Dear colleague,

Your trench changes from two lamellar periods to three at a width of 116.8 nm, somewhat below two and a half bulk periods. A model with two states shows why.

Let W be the width open to the copolymer, measured between the brush surfaces on the two silicon nitride walls. The bulk period is L0 = 48 nm. I take these premises:
– The lamellae lie parallel to flat, rigid walls, and the melt is incompressible and fills the trench.
– Both walls attract the same block, so a whole number n of equal periods L = W/n fits between them.
– The wall free energy σ per unit area is the same on both walls and for every n.
– Segregation is strong: the interfacial tension γ is constant, and the stretching free energy per chain grows as L².

Each period has two interfaces. The number of chains per period and unit wall area grows as L, so stretching costs κL³ per period, with κ constant. Per unit wall area,

F(n) = 2γn + κW³/n² + 2σ.

In the bulk, the free energy per unit volume is 2γ/L + κL². Setting its derivative to zero gives L0³ = γ/κ. With w = W/L0, and the common wall term 2σ left out, the two states are

two periods: F/γ = 4 + w³/4
three periods: F/γ = 6 + w³/9.

They are equal when w³(1/4 − 1/9) = 2, that is

w = (72/5)^(1/3) = 2.433.

Both sides then equal 7.6. Two periods have the lower free energy below this width, three above it. At the crossing the period drops from 58.4 nm to 38.9 nm: the lamellae go from 21.6% stretched to 18.9% compressed, relative to L0. If each brush is an impenetrable layer of assumed thickness 5 nm, the opening between the bare nitride faces is 126.8 nm.

For general n, the same balance reads w³[1/n² − 1/(n+1)²] = 2, so

W/L0 = [2n²(n+1)²/(2n+1)]^(1/3).

Setting n = 2 returns 72/5 under the cube root, so the two-state model is this formula's case n = 2. No other whole number of periods has a lower free energy at the crossing: as a function of continuous n, 2n + w³/n² has the positive second derivative 6w³/n⁴, so two neighbouring integers with equal values are the lowest.

To compare with the midpoint, put q = n + 1/2. The formula becomes

W/L0 = q[1 − 1/(4q²)]^(2/3).

The bracket is less than one, so the change comes below the midpoint for every n ≥ 1. At large n the difference from q tends to zero as −1/(6q). For your trench the midpoint is 120 nm, and the crossing lies 3.2 nm below it.

The comparison with the midpoint can be read from the free energies of the two states, plotted here against W for L0 = 48 nm, with the common wall term 2σ left out. The curves cross to the left of the midpoint; at the midpoint itself, three periods already have the lower free energy.

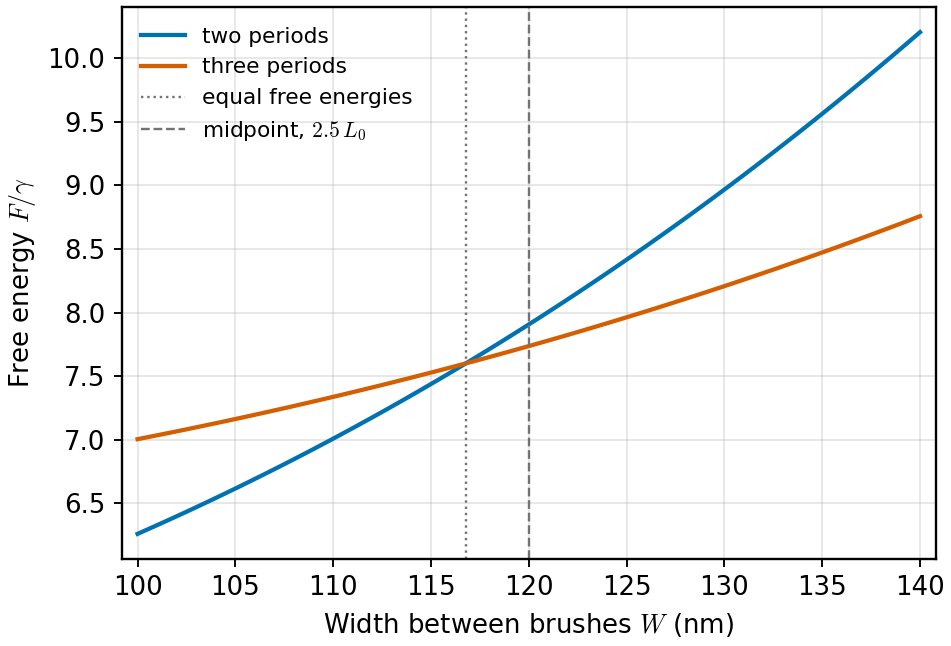

The next change, from three periods to four, comes at 165.7 nm. To get three periods at equilibrium under these premises, choose W between 116.8 and 165.7 nm.